# Separating lattice and electronic heat in n-type PbTe

A bar of n-type PbTe is held at 600 K, and three properties are read on it. The readings were made for this exercise and rounded as data are. Their standard errors are independent, and the temperature is taken as free of error.

| Quantity | Reading | Standard error |
|---|---|---|
| Seebeck coefficient $S$ | −0.205 mV/K | 0.004 mV/K |
| Electrical conductivity $\sigma$ | 589 S/cm | 18 S/cm |
| Total thermal conductivity $\kappa$ | 1.77 W/(m K) | 0.05 W/(m K) |

Three parameters are wanted: the reduced Fermi level $\eta$, a conductivity prefactor $\sigma_0$, and the lattice thermal conductivity $\kappa_L$. The Lorenz number $L=\kappa_e/(\sigma T)$, with $\kappa_e$ the electronic thermal conductivity, links the electrical readings to the heat reading.

## 1. The model

The electrons occupy one isotropic parabolic band. Energy $E$ is counted from the band edge, and $x=E/kT$, $\eta=\mu/kT$, with $\mu$ the chemical potential. The elementary charge $e$ is positive. Holes are left out, so $\kappa=\kappa_L+\kappa_e$.

Let the relaxation time be $\tau=\tau_0x^r$. The density of states grows as $x^{1/2}$ and the mean square velocity along the bar as $x$. Their product with $\tau$ gives the energy-resolved conductivity

$$\Sigma(x)=\sigma_0x^{s},\qquad s=r+\tfrac32>0 .$$

With $f=1/(1+e^{x-\eta})$, define

$$K_n=\int_0^\infty x^{s+n}\left(-\frac{df}{dx}\right)dx,\qquad \sigma=\sigma_0K_0 .$$

**Pause and predict.** Divide the weight $x^s(-df/dx)$ by $K_0$, so that it becomes a probability density. Which statistical property of $x$ will set the Seebeck coefficient, and which the Lorenz number?

Write $\langle\cdot\rangle$ for the average over that density, and $u=x-\eta$. Let $\mathcal E$ be the gradient of the electrochemical potential divided by $e$. The linearised Boltzmann equation gives the electric and heat current densities

$$j=\sigma\left[\mathcal E+\frac ke\langle u\rangle\nabla T\right],$$

$$j_Q=-\sigma T\,\frac ke\left[\langle u\rangle\mathcal E+\frac ke\langle u^2\rangle\nabla T\right].$$

The Seebeck coefficient is defined by $\mathcal E=S\nabla T$ at $j=0$. Hence $S=-(k/e)\langle u\rangle$. Put this field into $j_Q=-\kappa_e\nabla T$:

$$L=\frac{\kappa_e}{\sigma T}=\left(\frac ke\right)^2\left[\langle u^2\rangle-\langle u\rangle^2\right].$$

So $|S|$ measures the mean of $x-\eta$, while $L$ measures the variance of $x$. Shifting $x$ by $\eta$ leaves the variance unchanged.

## 2. From averages to Fermi integrals

Use the unnormalised integrals

$$F_j(\eta)=\int_0^\infty\frac{x^j\,dx}{1+e^{x-\eta}} .$$

**Pause and predict.** What does one integration by parts do to $K_n$?

The boundary terms vanish because $s>0$, leaving $K_n=(s+n)F_{s+n-1}$. Therefore

$$L=\left(\frac ke\right)^2\left\{\frac{(r+\frac72)F_{r+5/2}}{(r+\frac32)F_{r+1/2}}-\left[\frac{(r+\frac52)F_{r+3/2}}{(r+\frac32)F_{r+1/2}}\right]^2\right\}.$$

Two limits check the expression.

- For $\eta\to-\infty$ the density becomes proportional to $x^se^{-x}$. Its variance is $s+1$, so $L\to(k/e)^2(r+\frac52)$.
- For $\eta\to+\infty$ the factor $x^s$ is constant to leading order across the peak of $-df/dx$. The variance of that peak is $\pi^2/3$, so $L\to(k/e)^2\pi^2/3$.

## 3. Does the Seebeck reading fix the Fermi level?

The scattering exponent is assumed to be $r=-\frac12$, hence $s=1$. Define the dimensionless quantities

$$M_1=\frac{2F_1}{F_0},\quad M_2=\frac{3F_2}{F_0},\quad a=\frac{e|S|}{k}=M_1-\eta,\quad \ell=M_2-M_1^2 .$$

Then $L=(k/e)^2\ell$, and $F_0=\ln(1+e^\eta)$.

**Pause and predict.** Could two different values of $\eta$ give the same $|S|$?

Let $p=dF_0/d\eta=1/(1+e^{-\eta})$, and note that $dF_1/d\eta=F_0$. Differentiation gives

$$a'=\frac{da}{d\eta}=1-\frac{2F_1p}{F_0^2}.$$

Since $p$ increases with $\eta$,

$$F_0^2=\int_{-\infty}^{\eta}2F_0(t)p(t)\,dt<2p(\eta)\int_{-\infty}^{\eta}F_0(t)\,dt=2p(\eta)F_1(\eta).$$

Thus $a'<0$. At the lower end $F_1/F_0\to1$, so $a$ grows without bound. At the upper end $F_0\simeq\eta$ and $F_1\simeq\eta^2/2+\pi^2/6$, so $a\to0$. Each positive $|S|$ therefore belongs to one $\eta$, and eliminating $\eta$ makes $L$ a function of $|S|$.

## 4. Inferring the parameters

Start with a bracket. The model gives $|S|$ = 0.272 mV/K at $\eta=-1$ and 0.151 mV/K at $\eta=1$. The reading lies between them, so the root lies between $-1$ and $1$.

The reading corresponds to $a$ = 2.379. Solving $M_1-\eta=a$ gives

$\eta$ = -0.008.

At this Fermi level $\ell$ = 2.171, and hence

$L$ = 1.61 × 10⁻⁸ V²/K².

**Pause and predict.** Which reading should you combine with $L$ next, and what will remain after subtraction?

The electrical conductivity gives the electronic part:

$\kappa_e=L\sigma T$ = 0.570 W/(m K).

The remainder is the lattice part:

$\kappa_L=\kappa-L\sigma T$ = 1.20 W/(m K).

Finally, $K_0=F_0$ for $s=1$, so

$\sigma_0=\sigma/F_0$ = 855 S/cm.

Had you inserted the degenerate value $(k/e)^2\pi^2/3$, the subtraction would have left 0.907 W/(m K). This is lower because the inferred $\ell$ is below $\pi^2/3$.

## 5. Carrying the errors through

The Seebeck reading enters $\kappa_L$ through $L$.

**Pause and predict.** If $|S|$ is wrong by one percent, will $L$ be wrong by more or less than one percent?

Set $q=p/F_0$. From $dF_2/d\eta=2F_1$,

$$\frac{dM_1}{d\eta}=2-qM_1,\qquad \frac{dM_2}{d\eta}=3M_1-qM_2 .$$

It follows that

$$a'=1-qM_1,\qquad \ell'=\frac{d\ell}{d\eta}=-M_1+q(2M_1^2-M_2).$$

The slope along the curve of $\ell$ against $a$ is $D=\ell'/a'$ = −0.171. It is negative here: a larger $|S|$ means a smaller $L$. The ratio of relative changes is

$$\frac{d\ln L}{d\ln|S|}=\frac{aD}{\ell},$$

which equals −0.187. To first order, a one percent error in $|S|$ thus changes $L$ by 0.187 percent, less than one percent.

Now differentiate the three inferred parameters:

$$d\eta=\frac{e}{k\,a'}\,d|S|,$$

$$\frac{d\sigma_0}{\sigma_0}=\frac{d\sigma}{\sigma}-\frac{q\,e}{k\,a'}\,d|S|,$$

$$d\kappa_L=d\kappa-LT\,d\sigma-\sigma T\,\frac ke D\,d|S| .$$

Independent errors add in quadrature. With $\delta$ for a standard error,

$$\delta\kappa_L^2=\delta\kappa^2+(LT\,\delta\sigma)^2+\left(\sigma T\,\frac keD\,\delta|S|\right)^2 .$$

**Pause and predict.** Rank the three contributions before reading on.

| Source | Contribution to $\delta\kappa_L$ in W/(m K) |
|---|---|
| total thermal conductivity | 0.05 |
| electrical conductivity | 0.017 |
| Seebeck coefficient | 0.0021 |

The heat reading contributes most, and the Seebeck reading least. The complete inference is:

| Parameter | Value | Standard error |
|---|---|---|
| $\eta$ | -0.008 | 0.065 |
| $\sigma_0$ in S/cm | 855 | 48 |
| $\kappa_L$ in W/(m K) | 1.20 | 0.05 |

These errors hold to first order and for the assumed scattering exponent. The errors of the parameters are correlated, because the same $|S|$ and $\sigma$ enter more than one of them.

## 6. What if the scattering exponent is different?

Keep all readings but assume $r=\frac12$.

**Pause and predict.** Will the change in $\kappa_L$ stay within its standard error?

Now $s=2$, and the Seebeck equation is

$$a=\frac{3F_2}{2F_1}-\eta .$$

Its solution is $\eta$ = 1.37. The corresponding variance is

$$\ell=\frac{4F_3}{2F_1}-\left(\frac{3F_2}{2F_1}\right)^2,$$

with the value 3.02. The lattice part becomes 0.978 W/(m K). The shift is more than three times the standard error found for $r=-\frac12$. Both exponents reproduce the three readings, each with its own parameters, so these readings alone do not select $r$.

The plot below shows $L/(k/e)^2$ against $|S|$, with $r$ held at $-\frac12$ on one curve and at $\frac12$ on the other. At the reading of 0.205 mV/K the curve for $r=\frac12$ lies higher, so more electronic heat is subtracted and less is left for the lattice.

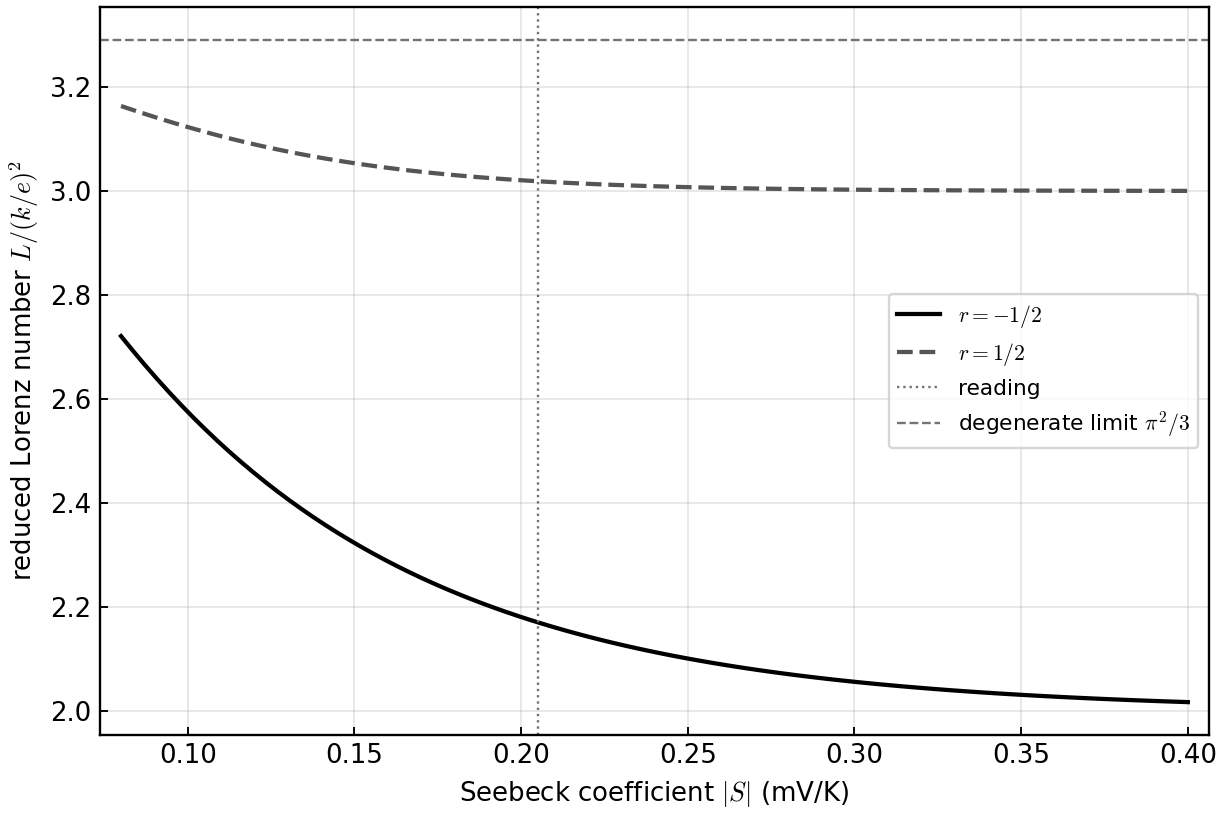

## 7. Test your inference

A second model bar at the same temperature has the same $r=-\frac12$, $\sigma_0$ and $\kappa_L$, but a different doping. Its Seebeck reading, also made for the exercise, is −0.150 mV/K. Predict $\sigma$ and $\kappa$ before looking at the solution.

**Solution.** The Seebeck equation gives $\eta$ = 1.02. Then $\sigma=\sigma_0F_0$ = 1130 S/cm. The new variance is $\ell$ = 2.32, so $\kappa=\kappa_L+L\sigma T$ = 2.37 W/(m K). The smaller $|S|$ goes with a higher Fermi level, a larger electrical conductivity and a larger total thermal conductivity.

**The hidden parameters of the first bar.** Its readings were generated with $r=-\frac12$, $\eta=0$, $\sigma_0$ = 850 S/cm and $\kappa_L$ = 1.20 W/(m K), then rounded. At $\eta=0$ the forward formulas reduce to

$$|S|=\frac ke\,\frac{\pi^2}{6\ln2},\qquad L=\left(\frac ke\right)^2\left[\frac{9\zeta(3)}{2\ln2}-\left(\frac{\pi^2}{6\ln2}\right)^2\right],$$

where $\zeta$ is the Riemann zeta function. Each of the three inferred parameters agrees with its generating value within one standard error.